**Student:** A film (Zn,Cd)(S,Se) mixes metals on one sublattice and chalcogens on the other. If both mixtures are ideal, why is the activity of ZnS not just the product of the two site fractions?

**Lecturer:** Because ideal mixing settles the entropy, while the energies of the four compounds still enter. Write the film as (A,B)(C,D), with A = Zn, B = Cd, C = S and D = Se. The premises are:

1. The film is one uniform crystal with equal numbers of metal and chalcogen sites, all filled. Each atom stays on its own sublattice.
2. $x$ is the fraction of metal sites holding A, and $y$ the fraction of chalcogen sites holding C, with $0<x<1$ and $0<y<1$.
3. Atoms are distributed at random on each sublattice, independently of the other.
4. Apart from this mixing entropy, the molar Gibbs energy is the average of the four compound values, weighted by products of site fractions. There is no further excess term, and no strain or surface term.
5. $G_{AC}$, $G_{AD}$, $G_{BC}$ and $G_{BD}$ are molar Gibbs energies of the pure compounds in the film's crystal structure, at the film's temperature $T$. The pressure dependence of the solids is left out.

One mole means one mole of formula units, each with one metal and one chalcogen atom. The standard state of AC is pure AC as in premise 5, so the activity is defined by $\mu_{AC}=G_{AC}+RT\ln a_{AC}$.

**Student:** Then show me the entropy before you use it.

**Lecturer:** For $N$ formula units, the number of arrangements is

$$W=\frac{N!}{(xN)!\,[(1-x)N]!}\;\frac{N!}{(yN)!\,[(1-y)N]!}.$$

The factors multiply because the sublattices are independent. With Stirling's formula $\ln N!\simeq N\ln N-N$ for large $N$, the molar entropy $S=(R/N)\ln W$ becomes

$$S=-R\,[m(x)+m(y)],\qquad m(u)=u\ln u+(1-u)\ln(1-u).$$

The molar Gibbs energy is therefore

$$G=H+RT\,[m(x)+m(y)],$$

$$H=xy\,G_{AC}+x(1-y)G_{AD}+(1-x)y\,G_{BC}+(1-x)(1-y)G_{BD}.$$

Here $H$ is simply a name for the weighted average of Gibbs energies; it is not the enthalpy.

**Student:** Now you want the derivative with respect to the amount of AC. But a film can be made from different amounts of the four compounds. One mole of AC plus one of BD supplies the same atoms as one of AD plus one of BC. Is the derivative even defined?

**Lecturer:** Yes, because $G$ depends on the atoms present and not on the recipe. Adding AC means adding equal amounts of A and C. Start with $n$ moles of film and add $s$ moles of AC:

$$x(s)=\frac{nx+s}{n+s},\qquad y(s)=\frac{ny+s}{n+s}.$$

At $s=0$ the slopes are $dx/ds=(1-x)/n$ and $dy/ds=(1-y)/n$. The total Gibbs energy is $(n+s)\,G(x(s),y(s))$, and its derivative at $s=0$ is

$$\mu_{AC}=G+(1-x)\frac{\partial G}{\partial x}+(1-y)\frac{\partial G}{\partial y}.$$

The factor $n$ has cancelled.

**Student:** Put the mixing part in first. I expect $RT\ln(xy)$, but I want to see it.

**Lecturer:** Since $m'(u)=\ln u-\ln(1-u)$,

$$m(u)+(1-u)m'(u)=u\ln u+(1-u)\ln u=\ln u.$$

The terms in $\ln(1-u)$ cancel. Applied to $x$ and to $y$, this gives $RT\ln x+RT\ln y=RT\ln(xy)$.

For the other part, the derivatives are

$$\frac{\partial H}{\partial x}=y(G_{AC}-G_{BC})+(1-y)(G_{AD}-G_{BD}),$$

$$\frac{\partial H}{\partial y}=x(G_{AC}-G_{AD})+(1-x)(G_{BC}-G_{BD}).$$

Collect the coefficient of each compound in $H+(1-x)\,\partial H/\partial x+(1-y)\,\partial H/\partial y$:

- $G_{AC}$: $xy+(1-x)y+(1-y)x=1-(1-x)(1-y)$
- $G_{AD}$: $x(1-y)+(1-x)(1-y)-(1-y)x=(1-x)(1-y)$
- $G_{BC}$: $(1-x)y-(1-x)y+(1-y)(1-x)=(1-x)(1-y)$
- $G_{BD}$: $(1-x)(1-y)-(1-x)(1-y)-(1-y)(1-x)=-(1-x)(1-y)$

With the reciprocal energy

$$G_{rec}=G_{AD}+G_{BC}-G_{AC}-G_{BD},$$

the sum is $G_{AC}+(1-x)(1-y)G_{rec}$. Hence

$$\mu_{AC}=G_{AC}+RT\ln(xy)+(1-x)(1-y)G_{rec}.$$

Comparison with the definition of activity gives

$$\boxed{a_{AC}=xy\,\exp\!\left[\frac{(1-x)(1-y)\,G_{rec}}{RT}\right]}$$

The reciprocal activity coefficient, measured against the product $xy$, is

$$\gamma_{AC}=\frac{a_{AC}}{xy}=\exp\!\left[\frac{(1-x)(1-y)\,G_{rec}}{RT}\right].$$

"Reciprocal" refers to the exchange of partners AC + BD → AD + BC, whose standard Gibbs energy is $G_{rec}$. It does not mean $1/\gamma_{AC}$.

**Student:** I'm suspicious of the sign. If $G_{rec}$ is positive, AC and BD are the favoured pair. Shouldn't that lower the activity of AC?

**Lecturer:** Test it with a trace of AC dissolved in BD. To first order in the small amount $s$, the weights in $(n+s)H$ give $s$ moles of AD, $s$ moles of BC and $n-s$ moles of BD. The weight of AC is of second order. Adding AC therefore changes this part of the Gibbs energy by $G_{AD}+G_{BC}-G_{BD}$ per mole. Pure AC has $G_{AC}$, and the difference is $+G_{rec}$. Dissolving AC breaks up the favoured pairing, so its activity coefficient rises.

**Student:** One limit doesn't test the composition factor. What about the other three compounds?

**Lecturer:** Relabel the atoms. Exchanging A with B replaces $x$ by $1-x$ and reverses the sign of $G_{rec}$; exchanging C with D does the same with $y$. Thus

$$a_{BD}=(1-x)(1-y)\,e^{xyG_{rec}/RT},$$

$$a_{AD}=x(1-y)\,e^{-(1-x)yG_{rec}/RT},\qquad a_{BC}=(1-x)y\,e^{-x(1-y)G_{rec}/RT}.$$

In the quotient below the site fractions cancel, and the four composition factors in the exponents add up to 1:

$$\frac{a_{AD}\,a_{BC}}{a_{AC}\,a_{BD}}=e^{-G_{rec}/RT}.$$

That is the equilibrium condition of the exchange reaction, satisfied at every composition in the stated range.

**Student:** Last objection. The film might lower its Gibbs energy by splitting into two solutions. Then your $x$ and $y$ would describe an average, not a phase.

**Lecturer:** Within this model, splitting cannot lower the Gibbs energy if $G(x,y)$ is convex. The second derivatives are

$$G_{xx}=\frac{RT}{x(1-x)},\qquad G_{yy}=\frac{RT}{y(1-y)},\qquad G_{xy}=-G_{rec}.$$

The first two are positive, so convexity follows if $G_{xx}G_{yy}>G_{rec}^2$ throughout. Since $x(1-x)\le 1/4$ and $y(1-y)\le 1/4$, the product $G_{xx}G_{yy}$ is at least $16(RT)^2$. The condition $|G_{rec}|<4RT$ is therefore sufficient.

**Student:** Then give me numbers for the chalcogenide film, and tell me what the gas feels.

**Lecturer:** Take a model film at 800 K with Zn fraction $x$ = 0.4 and S fraction $y$ = 0.3. For

$$G_{rec}=G_{ZnSe}+G_{CdS}-G_{ZnS}-G_{CdSe}$$

use an assumed value of 10 kJ/mol. The results belong to this model, not to a measured film.

First, $4RT$ is 26.6 kJ/mol, which exceeds $G_{rec}$, so the single solution is stable against splitting in the model. Next:

| Quantity | Value |
|---|---|
| $xy$ | 0.120 |
| $(1-x)(1-y)G_{rec}/RT$ | 0.631 |
| $\gamma_{ZnS}$ | 1.88 |
| $a_{ZnS}$ | 0.226 |

For the gas, consider ZnS(film) ⇌ Zn(g) + ½ S₂(g), with ideal gases. Equilibrium requires $\mu_{Zn}+\tfrac12\mu_{S_2}=\mu_{ZnS}$. Subtracting the same condition for pure ZnS in its standard state at the same temperature gives

$$\frac{p_{Zn}\,p_{S_2}^{1/2}}{\left(p_{Zn}\,p_{S_2}^{1/2}\right)_{\text{pure ZnS}}}=a_{ZnS}.$$

The equilibrium pressure product over the film is thus 0.226 times that over pure ZnS. Using $xy$ alone would give 0.120 and underestimate the product by the factor $\gamma_{ZnS}$ = 1.88.

The Zn fraction $x$ is varied in the plot of $a_{ZnS}$, with the S fraction held at $y$ = 0.3 and the temperature at 800 K; the vertical line marks the model film. The straight line is the product $xy$, for $G_{rec}=0$, and a reciprocal energy of 10 kJ/mol lifts the activity above it, while the same value with a negative sign lowers it. The three curves meet at $x=1$, where the factor $1-x$ in the exponent vanishes.

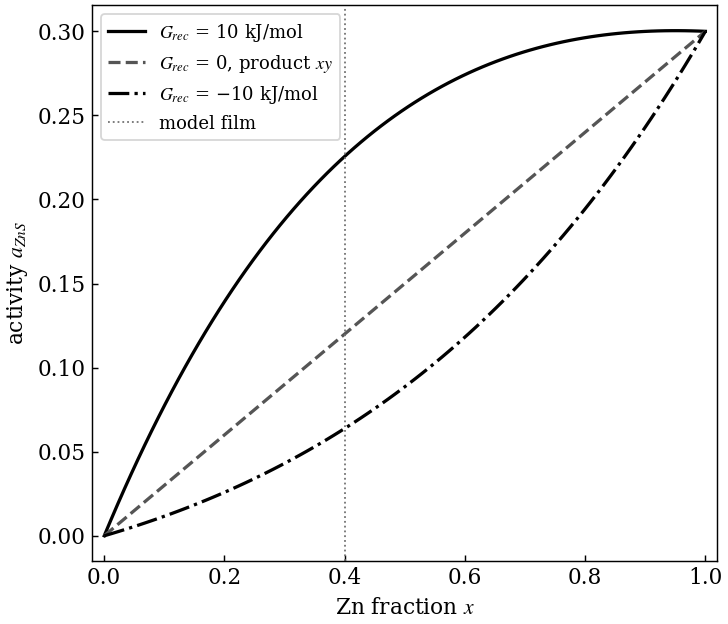

